# Viscosity and thermal conductivity of a hard-sphere gas

## Premises and notation

The gas consists of identical smooth, elastic spheres of mass $m$ and diameter $d$. They move classically, have no internal energy and feel no external force. The number density $n$ is low, $nd^3\ll1$, and colliding partners are taken as uncorrelated. The distribution $f$ of velocities $\mathbf c$ then obeys the Boltzmann equation

$$(\partial_t+\mathbf c\cdot\nabla)f=\int d^3c_1\int d\Omega\,\sigma g\,(f'f_1'-ff_1).$$

The subscript 1 marks the collision partner, primes mark values after the collision, $g=|\mathbf c-\mathbf c_1|$, and $\sigma$ is the differential cross-section.

With local flow velocity $\mathbf u$, temperature $T$ and Boltzmann constant $k$, define $p=nkT$, $\mathbf C=\mathbf c-\mathbf u$, $v_0=\sqrt{2kT/m}$ and $\mathbf W=\mathbf C/v_0$. The local Maxwellian is

$$f_0=\frac{n}{\pi^{3/2}v_0^3}\exp(-W^2).$$

Angle brackets denote averages with weight $f_0/n$. Radial integration gives $\langle W^j\rangle=(2/\sqrt\pi)\,\Gamma\big((j+3)/2\big)$, so

$$\langle W\rangle=\frac{2}{\sqrt\pi},\quad\langle W^2\rangle=\frac32,\quad\langle W^4\rangle=\frac{15}{4},\quad\langle W^5\rangle=\frac{12}{\sqrt\pi},\quad\langle W^6\rangle=\frac{105}{8}.$$

An overbar denotes an average over directions. For a uniformly distributed unit vector $\mathbf e$, $\overline{e_ie_j}=\delta_{ij}/3$ and $\overline{e_x^2e_y^2}=1/15$.

For a shear rate $s=\partial u_x/\partial y$ and a temperature gradient along $x$, the viscosity $\mu$ and conductivity $\kappa$ are defined by the momentum and heat fluxes

$$P_{xy}=\int mC_xC_y\,f\,d^3c=-\mu s,\qquad q_x=\int\tfrac12mC^2C_x\,f\,d^3c=-\kappa\,\partial_xT.$$

## Problem 1. The driving terms

Write $f=f_0(1+\phi)$ and find the equation for $\phi$ to first order in the gradients.

**Solution.** The Chapman–Enskog expansion counts $\phi$ as first order. Conservation of momentum and energy gives $f_0'f_{01}'=f_0f_{01}$, so the linearised collision term is $-f_0L\phi$, where

$$L\phi=\int d^3c_1\,f_{01}\int d\Omega\,\sigma g\,\Delta\phi,\qquad\Delta\phi=\phi+\phi_1-\phi'-\phi_1'.$$

The left side of the Boltzmann equation already contains a derivative, so $f_0$ replaces $f$ there. With $D=\partial_t+\mathbf u\cdot\nabla$ and $\mathcal D=D+\mathbf C\cdot\nabla$,

$$-L\phi=\mathcal D\ln f_0=\mathcal D\ln n+\left(W^2-\tfrac32\right)\mathcal D\ln T+\frac{m}{kT}\,\mathbf C\cdot\mathcal D\mathbf u.$$

To this order the time derivatives follow from the Euler equations,

$$D\ln n=-\nabla\cdot\mathbf u,\qquad D\mathbf u=-\frac{\nabla p}{nm},\qquad D\ln T=-\tfrac23\nabla\cdot\mathbf u.$$

> **Predict.** Does the density gradient survive the substitution?

The acceleration contributes $-\mathbf C\cdot\nabla(\ln n+\ln T)$, which cancels the density gradient. With summation over repeated indices,

$$-L\phi=\left(W^2-\tfrac52\right)\mathbf C\cdot\nabla\ln T+2\left(W_iW_j-\tfrac13W^2\delta_{ij}\right)\partial_ju_i.$$

For the two chosen gradients, with $\theta=\partial_x\ln T$, this becomes

$$L\phi=-2s\,\psi_\mu-v_0\theta\,\psi_\kappa,\qquad\psi_\mu=W_xW_y,\quad\psi_\kappa=\left(W^2-\tfrac52\right)W_x.\tag{1}$$

## Problem 2. One Sonine term

Keep one polynomial for each driving term, and express $\mu$ and $\kappa$ through relaxation rates.

**Solution.** The operator $L$ commutes with rotations, so we seek $\phi=A(W^2)W_xW_y+B(W^2)W_x$. The Sonine polynomials $S_\alpha^{(r)}(z)$ are orthogonal on $z>0$ with weight $z^\alpha\exp(-z)$; the first two are $1$ and $\alpha+1-z$. Expand $A$ with $\alpha=5/2$ and $B$ with $\alpha=3/2$.

Since $f_0$ carries the full density, momentum and energy, we require $\langle\phi\rangle=\langle W^2\phi\rangle=0$ and $\langle\mathbf W\phi\rangle=0$.

> **Predict.** Can the constant polynomial serve in both expansions?

It serves in $A$. In $B$ it would carry momentum, because $\langle W_x^2\rangle\neq0$. The next polynomial, $5/2-W^2$, is admissible, since $\langle W_x\psi_\kappa\rangle=\frac13\left(\frac{15}{4}-\frac52\cdot\frac32\right)=0$. The one-term approximation is therefore

$$\phi=a_\mu\psi_\mu+a_\kappa\psi_\kappa.$$

Fix the coefficients by multiplying (1) by each $\psi$ and averaging. Cross terms vanish because $\psi_\mu$ is even and $\psi_\kappa$ odd under $\mathbf W\to-\mathbf W$, and $L$ preserves parity. Thus

$$a_\mu=-\frac{2s}{\nu_\mu},\qquad a_\kappa=-\frac{v_0\theta}{\nu_\kappa},\qquad\nu=\frac{\langle\psi L\psi\rangle}{\langle\psi^2\rangle},$$

where each rate $\nu$ is formed with its own $\psi$. The norms are

$$\langle\psi_\mu^2\rangle=\frac{\langle W^4\rangle}{15}=\frac14,\qquad\langle\psi_\kappa^2\rangle=\frac13\left\langle W^6-5W^4+\tfrac{25}{4}W^2\right\rangle=\frac54.$$

The fluxes are $P_{xy}=2p\langle\psi_\mu\phi\rangle=pa_\mu/2$ and $q_x=pv_0\langle W^2W_x\phi\rangle=\frac54pv_0a_\kappa$. In the latter, $\langle W_x\phi\rangle=0$ allows $W^2W_x$ to be replaced by $\psi_\kappa$. Comparison with the definitions gives

$$\mu=\frac{p}{\nu_\mu},\qquad\kappa=\frac52\,\frac km\,\frac{p}{\nu_\kappa}.\tag{2}$$

## Problem 3. The hard-sphere collision

Find $\sigma$ and turn $\langle\psi L\psi\rangle$ into an average over independent variables.

**Solution.** Spheres with impact parameter $b$ touch with their centres a distance $d$ apart. The component of relative velocity along the line of centres reverses, so the deflection angle $\chi$ satisfies $b=d\cos(\chi/2)$.

> **Predict.** Is any outgoing direction favoured in the centre-of-mass frame?

None is, because

$$\sigma=\frac{b}{\sin\chi}\left|\frac{db}{d\chi}\right|=\frac{d^2}{4}$$

is independent of $\chi$. The total cross-section is $\pi d^2$.

Introduce

$$\mathbf G=\frac{\mathbf W+\mathbf W_1}{\sqrt2},\qquad\boldsymbol\gamma=\frac{\mathbf W-\mathbf W_1}{\sqrt2}=\gamma\,\mathbf e.$$

This transformation is orthogonal, with $W^2+W_1^2=G^2+\gamma^2$. Hence $\mathbf G$ and $\boldsymbol\gamma$ are independent, and each is distributed like $\mathbf W$. The relative speed is $g=\sqrt2\,v_0\gamma$. A collision preserves $\mathbf G$ and $\gamma$ and replaces $\mathbf e$ by an independent, uniformly distributed $\mathbf e'$.

Let $\langle\cdots\rangle_2$ average over $\mathbf G$, $\gamma$, $\mathbf e$ and $\mathbf e'$. Then $\langle\psi L\psi\rangle=n\pi d^2\langle g\,\psi\,\Delta\psi\rangle_2$. Exchanging the partners leaves $\Delta\psi$ unchanged, while exchanging $\mathbf e$ and $\mathbf e'$ reverses its sign. Both operations preserve the weight. Averaging the four equivalent forms replaces $\psi$ by $\Delta\psi/4$:

$$\langle\psi L\psi\rangle=\frac{\sqrt2\,\pi}{4}\,nd^2v_0\,\big\langle\gamma\,(\Delta\psi)^2\big\rangle_2.\tag{3}$$

## Problem 4. The viscosity

Evaluate $\nu_\mu$ and $\mu$.

**Solution.** Substituting $\mathbf W=(\mathbf G+\boldsymbol\gamma)/\sqrt2$ and $\mathbf W_1=(\mathbf G-\boldsymbol\gamma)/\sqrt2$ gives

$$\psi_\mu+\psi_{\mu1}=G_xG_y+\gamma^2e_xe_y.$$

> **Predict.** Which of these two terms can a collision change?

The first is conserved, so $\Delta\psi_\mu=\gamma^2(e_xe_y-e_x'e_y')$. The two products are independent and have zero mean, so

$$\overline{(\Delta\psi_\mu)^2}=2\gamma^4\,\overline{e_x^2e_y^2}=\tfrac{2}{15}\gamma^4.$$

Insert this in (3), use $\langle\gamma^5\rangle=12/\sqrt\pi$, and divide by the norm $1/4$:

$$\nu_\mu=\sqrt2\,\pi nd^2v_0\cdot\frac{2}{15}\cdot\frac{12}{\sqrt\pi}=\frac{16}{5}\,nd^2\sqrt{\frac{\pi kT}{m}}.$$

Equation (2) now gives

$$\boxed{\mu=\frac{5}{16d^2}\sqrt{\frac{mkT}{\pi}}}\tag{4}$$

## Problem 5. The conductivity

Find $\nu_\kappa/\nu_\mu$ and then $\kappa$.

**Solution.** The same substitution gives

$$\psi_\kappa+\psi_{\kappa1}=\frac{(G^2+\gamma^2-5)G_x}{\sqrt2}+\sqrt2\,\gamma^2(\mathbf G\cdot\mathbf e)\,e_x.$$

The first term is conserved, which leaves

$$\Delta\psi_\kappa=\sqrt2\,\gamma^2\,\mathbf G\cdot(\mathbf e\,e_x-\mathbf e'e_x').$$

Since $\langle G_iG_j\rangle=\delta_{ij}/2$, averaging the square over $\mathbf G$ gives $\gamma^4|\mathbf e\,e_x-\mathbf e'e_x'|^2$. Its directional average is

$$2\gamma^4\left(\overline{e_x^2}-\big|\overline{\mathbf e\,e_x}\big|^2\right)=2\gamma^4\left(\tfrac13-\tfrac19\right)=\tfrac49\gamma^4.$$

> **Predict.** The factor $4/9$ exceeds the shear factor $2/15$. Is $\nu_\kappa$ therefore larger than $\nu_\mu$?

It is smaller, because each factor must be divided by its norm. The moment $\langle\gamma^5\rangle$ is common to both rates and cancels:

$$\frac{\nu_\kappa}{\nu_\mu}=\frac{(4/9)/(5/4)}{(2/15)/(1/4)}=\frac23.$$

Equation (2) yields

$$\boxed{\kappa=\frac{15}{4}\,\frac km\,\mu=\frac{75k}{64d^2}\sqrt{\frac{kT}{\pi m}}}\tag{5}$$

With the specific heat $c_p=5k/2m$, the Prandtl number in this approximation is $c_p\mu/\kappa=2/3$.

## Problem 6. The role of pressure

Explain why (4) and (5) contain no pressure, and express the premises through the mean free path $\lambda$.

**Solution.** In (2), both $p$ and the rates are proportional to $n$. At fixed temperature, halving the density halves the number of carriers and doubles the distortion $\phi$ produced by a given gradient. The fluxes stay the same.

> **Predict.** Can the pressure then be lowered indefinitely within this derivation?

It cannot, because $\phi$ must remain small. An atom collides at the rate

$$\nu_c=n\pi d^2\langle g\rangle_2=4nd^2\sqrt{\pi kT/m},$$

so $\nu_\mu=\frac45\nu_c$ and $\nu_\kappa=\frac{8}{15}\nu_c$. With the mean speed $\bar c=2v_0/\sqrt\pi$,

$$\lambda=\frac{\bar c}{\nu_c}=\frac{kT}{\sqrt2\,\pi d^2p}.\tag{6}$$

The mean square distortion, $a_\mu^2/4+5a_\kappa^2/4$, becomes

$$\phi_{\rm rms}^2=\left(\frac{5\lambda s}{4\bar c}\right)^2+\left(\frac{15\sqrt{5\pi}}{32}\,\lambda\theta\right)^2.\tag{7}$$

At fixed gradients and temperature, $\phi_{\rm rms}$ grows as $1/p$.

Equations (4) and (5) are thus the one-term results under the premises $nd^3\ll1$ and $\phi_{\rm rms}\ll1$, with fields that vary little over a distance $\lambda$ and a time $1/\nu_c$. No wall entered the derivation, so the point considered must also lie many mean free paths from any wall.

## Problem 7. Argon in a sputter chamber

Argon process gas at 300 K fills a gap $\ell$ of 100 mm between target and wafer, with the discharge off. Model it as hard spheres of mass 39.95 amu and an assumed diameter of 0.36 nm. At mid-gap, take a temperature gradient of 100 K/m and a shear rate of 100 s⁻¹.

Find $\mu$, $\kappa$ and the fluxes at 0.1, 2 and 10 Pa. As the working criterion for distant walls, require a Knudsen number $\mathrm{Kn}=\lambda/\ell$ of at most 0.05.

**Solution.** Equations (4) and (5) give the model gas

- a viscosity $\mu$ of 2.26 × 10⁻⁵ Pa s,
- a conductivity $\kappa$ of 0.0176 W/(m K).

Both scale as $d^{-2}$ with the assumed diameter. The mean speed is 399 m/s. At the highest pressure $nd^3$ is 1.1 × 10⁻⁷, so the gas is dilute in all three cases.

> **Predict.** The coefficients are the same at all three pressures. May they be used at all three?

Equations (6) and (7) decide:

| $p$ (Pa) | $\lambda$ (mm) | Kn | $\phi_{\rm rms}$ |
|---|---|---|---|
| 0.1 | 71.9 | 0.719 | 0.050 |
| 2 | 3.60 | 0.0360 | 0.0025 |
| 10 | 0.719 | 0.00719 | 5.0 × 10⁻⁴ |

By (6), the criterion requires a pressure of at least 1.44 Pa. At 0.1 Pa the mean free path exceeds the distance from mid-gap to either surface. The premise of distant walls fails there, and (4) and (5) do not determine the fluxes.

Which premise fails first as the pressure falls, distant walls or small distortion? The plot shows Kn and $\phi_{\rm rms}$ from (6) and (7) against $p$ for argon at 300 K in the 100 mm gap, with the temperature gradient held at 100 K/m and the shear rate at 100 s⁻¹. Both grow as $1/p$, but the wall criterion fails first: Kn reaches its limit of 0.05 at 1.44 Pa, where $\phi_{\rm rms}$ is still only 0.0035.

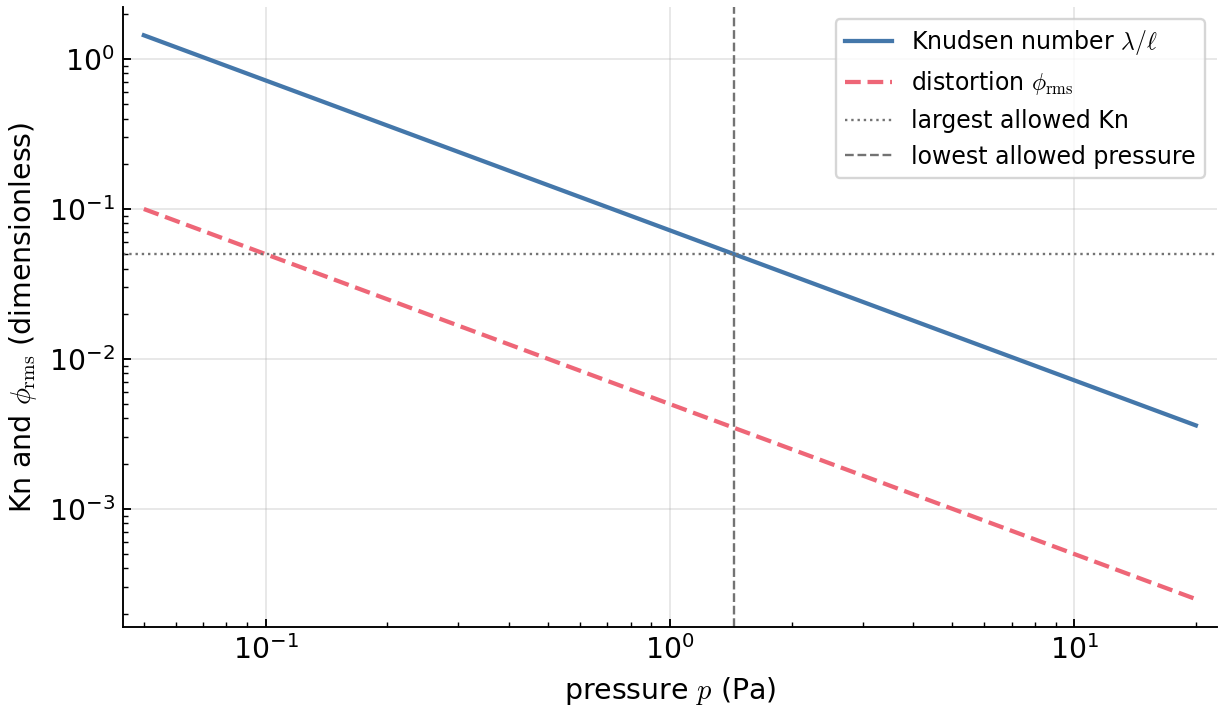

At 2 and 10 Pa the criterion is met and $\phi_{\rm rms}$ is below one hundredth. At both pressures the model gas carries the same momentum flux, $|P_{xy}|=\mu s$, of 0.00226 Pa, and the same heat flux, $|q_x|=\kappa\,|\partial_xT|$, of 1.76 W/m², directed towards the colder side.